Morse levels by shape invariance

1. Premises and conventions

A particle of mass μ moves on the whole line −∞ < x < ∞ and obeys the nonrelativistic stationary Schrödinger equation

Hψ = Eψ,  H = −(ħ²/2μ) d²/dx² + V(x),  V(x) = Dₑ[1 − exp(−αx)]².  (1)

The constants μ, Dₑ and α are positive. The Morse potential V has its minimum V = 0 at x = 0, which fixes the zero of energy. It tends to Dₑ as x → +∞ and grows without bound as x → −∞. For a diatomic molecule, μ is the reduced mass and x is the displacement of the internuclear distance from the minimum. The premises are then that the nuclei move on a single potential curve of this form, that there is no rotational term, and that x is allowed to run over the whole line.

A bound state of an operator is a solution of its eigenvalue equation, with a real eigenvalue, that is not identically zero and has a finite norm ‖ψ‖, where ‖ψ‖² = ∫|ψ|² dx. The condition E < Dₑ is not part of this definition. Integrals without limits run over the whole line, and a prime denotes d/dx. All equations below have smooth coefficients, so their solutions are smooth. The coefficients are also real, so the real and imaginary parts of a solution are solutions themselves, and it suffices to treat real functions.

Define a frequency, a pure number and an energy by

ω = α√(2Dₑ/μ),  λ = √(2μDₑ)/(αħ),  ε = ħ²α²/(2μ).  (2)

Since V″(0) = 2Dₑα² = μω², ω is the angular frequency of the harmonic oscillator that has the same curvature at the minimum. Substitution of the definitions gives

Dₑ = λ²ε,  ħω = 2λε,  ε = (ħω)²/(4Dₑ).  (3)

2. Statement

Theorem 1 (shape invariance). Let α and B be positive and A real, all three with the dimension of an inverse length. Define the superpotential W and two first-order operators by

W(A) = A − B exp(−αx),  Q(A) = d/dx + W(A),  Q†(A) = −d/dx + W(A).  (4)

The argument in parentheses displays the parameter A; α and B stay fixed. Then

Q(A)Q†(A) = Q†(A − α)Q(A − α) + A² − (A − α)².  (5)

This property is called shape invariance: reversing the order of the factors reproduces the original operator, with A replaced by A − α, plus a constant. The bound states of Q†(A)Q(A) have the eigenvalues

eₙ = A² − (A − nα)²,  n = 0, 1, 2, … with n < A/α.  (6)

Each is nondegenerate, and there are no others. For A ≤ 0 there is no bound state.

Theorem 2 (Morse levels). The bound states of (1) are nondegenerate and have the energies

Eᵥ = ħω(v + ½) − [ħω(v + ½)]²/(4Dₑ),  (7)

where v = 0, 1, …, v_max, and v_max is the largest integer that satisfies the strict inequality

v_max < λ − ½ = √(2μDₑ)/(αħ) − ½.  (8)

For λ ≤ ½ there is no bound state. With z = 2λ exp(−αx), β = 2λ − 2v − 1 and s = β/2, the normalised eigenfunctions are

ψᵥ = [αβ v!/Γ(2λ − v)]^(1/2) z^s exp(−z/2) Lᵥ^(β)(z).  (9)

Here Γ is the gamma function, and the generalised Laguerre polynomials are defined by the Rodrigues formula

k! Lₖ^(β)(z) = z^(−β) exp(z) (d/dz)^k [z^(k+β) exp(−z)].

Sections 3 to 7 prove Theorem 1, and Sections 8 and 9 deduce Theorem 2 from it.

3. Factorisation and shape invariance

For any smooth function f, the product rule gives

Q†Qf = −(f′ + Wf)′ + W(f′ + Wf) = −f″ + (W² − W′)f,
QQ†f = (−f′ + Wf)′ + W(−f′ + Wf) = −f″ + (W² + W′)f.  (10)

For the superpotential (4), W′ = αB exp(−αx) and W² = A² − 2AB exp(−αx) + B² exp(−2αx). Therefore

W² − W′ = A² + B² exp(−2αx) − 2B(A + α/2) exp(−αx),
W² + W′ = A² + B² exp(−2αx) − 2B(A − α/2) exp(−αx).  (11)

Introduce the family of operators

K(A) = −d²/dx² + U(A),  U(A) = B² exp(−2αx) − 2B(A + α/2) exp(−αx).  (12)

Every U(A) tends to zero as x → +∞, so the members of the family share one zero for their eigenvalues. The first line of (11) is U(A) + A². Because A − α/2 = (A − α) + α/2, the second line is U(A − α) + A². Hence

Q†(A)Q(A) = K(A) + A²,  Q(A)Q†(A) = K(A − α) + A².  (13)

The first identity, written for the parameter A − α, reads K(A − α) = Q†(A − α)Q(A − α) − (A − α)². Inserting this in the second identity proves (5).

The triple product QQ†Q can be grouped as Q(Q†Q) or as (QQ†)Q, and Q†QQ† can be grouped in two ways likewise. Insert (13) in each grouping. The terms in A² cancel and leave the intertwining relations

K(A − α)Q(A) = Q(A)K(A),  K(A)Q†(A) = Q†(A)K(A − α).  (14)

Thus Q(A) carries a solution of K(A)f = κf into a solution of the equation for K(A − α) with the same κ, and Q†(A) carries solutions in the opposite direction. To transfer bound states in this way, the norms of the new functions are needed.

4. The norm of a transformed state

Lemma 1. Let T be either of Q(A) and Q†(A), and let T† be the other. If f is square-integrable and T†Tf = ηf with real η, then Tf is square-integrable and

‖Tf‖² = η‖f‖².  (15)

Proof. Write T = σ d/dx + W with σ = ±1. Take a smooth even function of a variable t that equals 1 for |t| ≤ 1, vanishes outside a finite interval and does not increase with |t|. Let χ(x) be this function at t = x/ℓ, where ℓ is a positive length. Then |χ′| ≤ M/ℓ with a constant M independent of ℓ, and at each point χ rises monotonically to 1 as ℓ → ∞.

Multiply T†Tf = ηf by χ²f and integrate by parts. No boundary terms arise, because χ vanishes outside a finite interval. Since T(χ²f) = χ²Tf + 2σχχ′f, the result is

η‖χf‖² = ∫ T(χ²f) Tf dx = ∫ [χ²(Tf)² + 2σχχ′f Tf] dx.

Adding ‖χ′f‖² to both sides completes a square:

‖χTf + σχ′f‖² = η‖χf‖² + ‖χ′f‖².  (16)

Let ℓ → ∞. Then ‖χ′f‖ ≤ (M/ℓ)‖f‖ tends to zero and ‖χf‖ tends to ‖f‖, so the right side tends to η‖f‖². By the triangle inequality, ‖χTf‖ differs from the norm on the left by at most ‖χ′f‖. Hence ‖χTf‖² also tends to η‖f‖². By the monotone convergence theorem its limit is ∫(Tf)² dx, which proves (15). ∎

Combining Lemma 1 with (13) and (14) gives two rules.

Step down. If f is a bound state of K(A) with eigenvalue κ, then g = Q(A)f satisfies

K(A − α)g = κg,  ‖g‖² = (κ + A²)‖f‖².  (17)

Step up. If g is a bound state of K(A − α) with eigenvalue κ, then f = Q†(A)g satisfies

K(A)f = κf,  ‖f‖² = (κ + A²)‖g‖².  (18)

A squared norm cannot be negative. By (17), therefore, every bound-state eigenvalue of K(A) satisfies κ ≥ −A², with equality if and only if Q(A)f = 0.

5. The state annihilated by Q

The equation Q(A)f = 0 is the first-order equation f′ = [−A + B exp(−αx)]f. Its solutions are the constant multiples of exp[−Ax − (B/α) exp(−αx)]. Introduce the variable

z = (2B/α) exp(−αx),  d/dx = −αz d/dz,  W(A) = A − αz/2.  (19)

As x runs from −∞ to +∞, z runs from ∞ to 0, and |dx| = dz/(αz). In this variable the solutions are the multiples of z^ρ exp(−z/2), with ρ = A/α, and the squared norm of this function is

(1/α) ∫₀^∞ z^(2ρ − 1) exp(−z) dz.

The integral converges at large z for every A. It converges at z = 0 if and only if A > 0, and it is then Euler's integral for Γ(2ρ). Thus Q(A) annihilates a nonzero square-integrable function if and only if A > 0. That function is unique up to a factor, and its normalised form is

φ(A) = [α/Γ(2ρ)]^(1/2) z^ρ exp(−z/2),  ρ = A/α.  (20)

By (13), K(A)φ(A) = −A²φ(A). This eigenvalue attains the lower bound of Section 4, so φ(A) is the ground state of K(A).

6. Construction of the levels

Put Aⱼ = A − jα for j = 0, 1, 2, …, and choose an integer n ≥ 0 with Aₙ > 0, that is, n < A/α. By Section 5, φ(Aₙ) is a normalised bound state of K(Aₙ) with eigenvalue κ = −Aₙ².

Apply the step up n times, first with Q†(Aₙ₋₁) and last with Q†(A₀). The operator Q†(Aⱼ) turns a bound state of K(Aⱼ₊₁) into a solution for K(Aⱼ) with the same κ. By (18) it multiplies the squared norm by Aⱼ² − Aₙ². This factor is positive, because Aⱼ > Aₙ > 0 for j < n. Each intermediate function is therefore nonzero and square-integrable, and the next step may be applied to it. After n steps,

ψₙ = Cₙ^(−1/2) Q†(A₀)Q†(A₁)…Q†(Aₙ₋₁) φ(Aₙ),
Cₙ = (A₀² − Aₙ²)(A₁² − Aₙ²)…(Aₙ₋₁² − Aₙ²),  (21)

is a normalised bound state of K(A) with eigenvalue −Aₙ². For n = 0 the products are empty, so C₀ = 1 and ψ₀ = φ(A).

By (13), the corresponding eigenvalue of Q†(A)Q(A) is A² − Aₙ², which is (6). It equals the sum of the constants that (5) supplies in the n steps, since the sum of Aⱼ² − Aⱼ₊₁² over j = 0, …, n − 1 telescopes to A₀² − Aₙ².

7. There are no other bound states

Lemma 2. If A ≤ −α/2, then K(A) has no bound state.

Proof. Let f be a square-integrable solution of K(A)f = κf. The first identity of (13) makes f a solution of an eigenvalue equation for Q†(A)Q(A). The second identity, written for the parameter A + α, does the same for Q(A + α)Q†(A + α). By Lemma 1, both of the functions

Q(A)f = f′ + W(A)f,  Q†(A + α)f = −f′ + [W(A) + α]f

are square-integrable. Their sum is 2[A + α/2 − B exp(−αx)]f, so exp(−αx)f is square-integrable. The same then holds for W(A)f, and hence for f′. By the Cauchy–Schwarz inequality, a product of two square-integrable functions is integrable. It follows that

G = (f′)² + [κ − U(A)]f²

is integrable over the whole line. Differentiate G and use f″ = [U(A) − κ]f. The terms that contain f′ cancel, leaving

G′ = −U′(A)f² = 2α[B² exp(−2αx) − B(A + α/2) exp(−αx)] f².  (22)

For A ≤ −α/2 the bracket is positive at every x, so G is nondecreasing. If G were positive at some point, it would be at least as large everywhere to the right of that point. If it were negative at some point, it would be at least as negative everywhere to the left. Either case contradicts integrability. Hence G vanishes identically, so does G′, and (22) gives f = 0 everywhere. ∎

Now let A be any real number, and let f₀ be any bound state of K(A), with eigenvalue κ. Form the sequence fⱼ₊₁ = Q(Aⱼ)fⱼ. By repeated use of (17), each fⱼ is square-integrable and satisfies K(Aⱼ)fⱼ = κfⱼ. For sufficiently large j the parameter Aⱼ is at most −α/2, and then fⱼ = 0 by Lemma 2. The sequence therefore has a last nonzero member fₙ, and this member satisfies Q(Aₙ)fₙ = 0. By Section 5, Aₙ is positive, fₙ is a multiple of φ(Aₙ), and κ = −Aₙ². The eigenvalue is thus one of those constructed in Section 6.

The descent can be reversed. For j < n, (13) gives

Q†(Aⱼ)fⱼ₊₁ = Q†(Aⱼ)Q(Aⱼ)fⱼ = (Aⱼ² − Aₙ²)fⱼ,

and the factor on the right is not zero. Starting from fₙ and working back to f₀ shows that f₀ is a multiple of the function ψₙ in (21). Different positive Aₙ have different squares, so κ determines n, and each eigenvalue is nondegenerate. If A ≤ 0, no Aₙ is positive and no bound state exists. This completes the proof of Theorem 1. ∎

8. Application to the Morse potential

Expand the square in (1), subtract Dₑ and multiply by 2μ/ħ². Since 2μDₑ/ħ² = α²λ² by (2),

(2μ/ħ²)(H − Dₑ) = −d²/dx² + α²λ² exp(−2αx) − 2α²λ² exp(−αx).

This is the operator K(A) of (12) if B² = α²λ² and B(A + α/2) = α²λ². With B positive, the solution of these two conditions is

B = αλ,  A = α(λ − ½).  (23)

Hence H = Dₑ + (ħ²/2μ)K(A), and H and K(A) have the same bound states. Write v for the index n. Then Aᵥ = αsᵥ with sᵥ = λ − v − ½, and the eigenvalue −Aᵥ² of K(A) corresponds to the energy

Eᵥ = Dₑ − εsᵥ² = Dₑ − ε(λ − v − ½)².  (24)

Expanding the square gives

Eᵥ = (Dₑ − ελ²) + 2λε(v + ½) − ε(v + ½)².

By (3), the first parenthesis vanishes, 2λε = ħω and ε = (ħω)²/(4Dₑ). This is (7). The condition v < A/α of Theorem 1 becomes v < λ − ½, which is (8). The inequality is strict because the norm integral of Section 5 diverges for Aᵥ = 0. The condition A ≤ 0 for the absence of bound states becomes λ ≤ ½.

9. The eigenfunctions

With B = αλ, the variable of (19) is z = 2λ exp(−αx). Fix v and write s = β/2 for sᵥ. The k-th operator to act in (21), for k = 1, …, v, has the parameter α(s + k). By (19) this operator is α(z d/dz + s + k − z/2). It maps a function of the form z^s exp(−z/2) Pₖ₋₁(z) to α z^s exp(−z/2) Pₖ(z), where

Pₖ = z dPₖ₋₁/dz + (β + k − z)Pₖ₋₁,  P₀ = 1.  (25)

The solution is Pₖ = k! Lₖ^(β)(z), by induction on k. It holds for k = 0. Suppose that it holds for k − 1, and put u = z^(k−1+β) exp(−z). The Rodrigues formula then says that (d/dz)^(k−1) u = z^β exp(−z) Pₖ₋₁. Leibniz's rule gives

(d/dz)^k (zu) = z (d/dz)^k u + k (d/dz)^(k−1) u = z^β exp(−z) [z dPₖ₋₁/dz + (β + k − z)Pₖ₋₁].

The left side is z^β exp(−z) k! Lₖ^(β)(z) by the Rodrigues formula, and the bracket is Pₖ by (25). This completes the induction.

The factors of Cᵥ in (21) are α²[(s + k)² − s²] = α²k(β + k), for k = 1, …, v. Their product is

Cᵥ = α^(2v) v! Γ(β + v + 1)/Γ(β + 1).  (26)

By (20), (21) and (25), the square of the coefficient of z^s exp(−z/2) Lᵥ^(β)(z) in ψᵥ is

[α/Γ(β)] α^(2v) (v!)²/Cᵥ = αβ v!/Γ(β + v + 1),

where Γ(β + 1) = β Γ(β) has been used. Since β + v + 1 = 2λ − v, this gives (9) and completes the proof of Theorem 2. ∎

10. Consequences

Number of levels. By (8), the number of bound states is the smallest integer that is not less than λ − ½. It depends on μ, Dₑ and α through λ alone. A bound state exists if and only if λ > ½, that is, Dₑ > ħ²α²/(8μ). By (24), every bound state lies strictly below Dₑ.

Ground state. Setting v = 0 in (7) and (24) gives the zero-point energy and the dissociation energy D₀ from the lowest level:

E₀ = ħω/2 − ε/4,  D₀ = Dₑ − E₀ = ε(λ − ½)².  (27)

Spacings. For v + 1 ≤ v_max, subtraction of two values of (24) gives

Eᵥ₊₁ − Eᵥ = ε(sᵥ + sᵥ₊₁) = ħω − 2ε(v + 1).  (28)

The spacings are positive, and each is smaller than the preceding one by 2ε.

Highest level. By the definition of v_max, its value of s satisfies 0 < s ≤ 1. Its binding energy Dₑ − E = εs² is therefore at most ε. For any level, (25) at z = 0 gives Pₖ(0) = (β + k)Pₖ₋₁(0), which is positive. Hence ψᵥ is asymptotically proportional to z^s as x → +∞, and it decays as exp(−αsx) with the decay length 1/(αs).

End of the series. For an integer v > λ − ½, the right side of (24) is again less than Dₑ, but by Section 7 it supplies no further state. Condition (8) therefore cannot be replaced by the requirement that the value of (7) lie below Dₑ.

11. Numerical illustration: a Morse model of H₂

Take a model of the electronic ground state of H₂ with an assumed well depth Dₑ = 4.75 eV and an assumed range parameter α = 1.9 Å⁻¹. Each atom has the mass 1.008 amu, so the reduced mass is half of this, μ = 0.504 amu. All results below belong to this model, under the premises of Section 1.

The definitions (2) give

ε = 14.97 meV,  λ = 17.81,  ħω = 0.5333 eV.

By (23), the superpotential has A = 32.89 Å⁻¹ and B = 33.84 Å⁻¹. The bound in (8) is λ − ½ = 17.31. Thus v_max = 17, and the model has 18 bound states. The table lists selected levels, with the first term of (7) shown separately and the binding energy taken from (24).

v | sᵥ | ħω(v + ½) in eV | Eᵥ in eV | Dₑ − Eᵥ in eV
0 | 17.313 | 0.2667 | 0.2629 | 4.4871
1 | 16.313 | 0.8000 | 0.7663 | 3.9837
2 | 15.313 | 1.3333 | 1.2398 | 3.5102
5 | 12.313 | 2.9333 | 2.4805 | 2.2695
10 | 7.313 | 5.6000 | 3.9495 | 0.8005
15 | 2.313 | 8.2666 | 4.6699 | 0.0801
17 | 0.313 | 9.3333 | 4.7485 | 0.0015

By (27), the zero-point energy is 0.263 eV and D₀ = 4.49 eV. By (28), the first spacing is 503.4 meV. The spacings fall by 29.9 meV per level, down to 24.3 meV between the two highest levels.

The levels fall ever further below the harmonic line ħω(v + ½) and crowd together under Dₑ, as the figure shows by plotting (7) against v for Dₑ = 4.75 eV and λ = 17.81, with the 18 bound states as points. The parabola (7) touches Dₑ at its maximum, v = λ − ½ = 17.31, which is the bound in (8). Beyond it the curve drops below Dₑ again, but this descending branch carries no states.

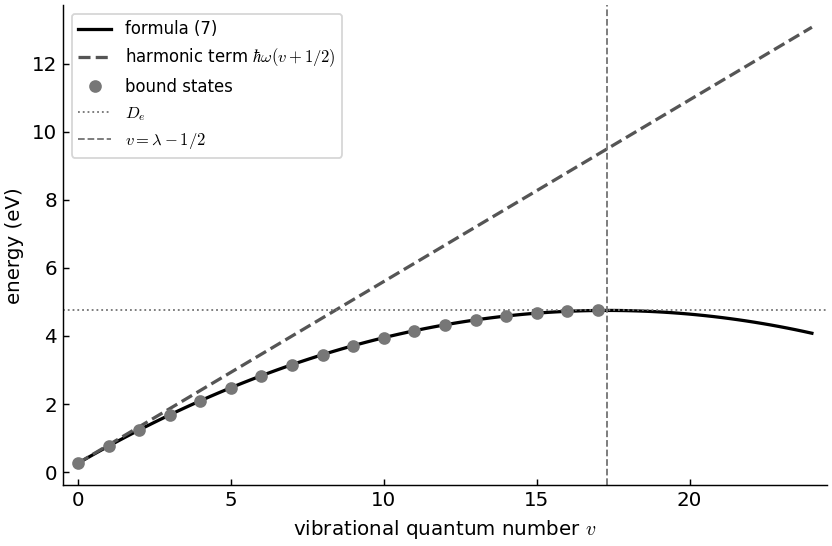

The highest level is bound by 1.46 meV, which is less than ε, and its wave function has the decay length 1.68 Å. For the next integer, v = 18, formula (7) gives 4.7429 eV, which is still below Dₑ. The corresponding s = -0.687 is negative, however, so the starting function z^s exp(−z/2) of the construction cannot be normalised, and the series of bound states ends at v = 17.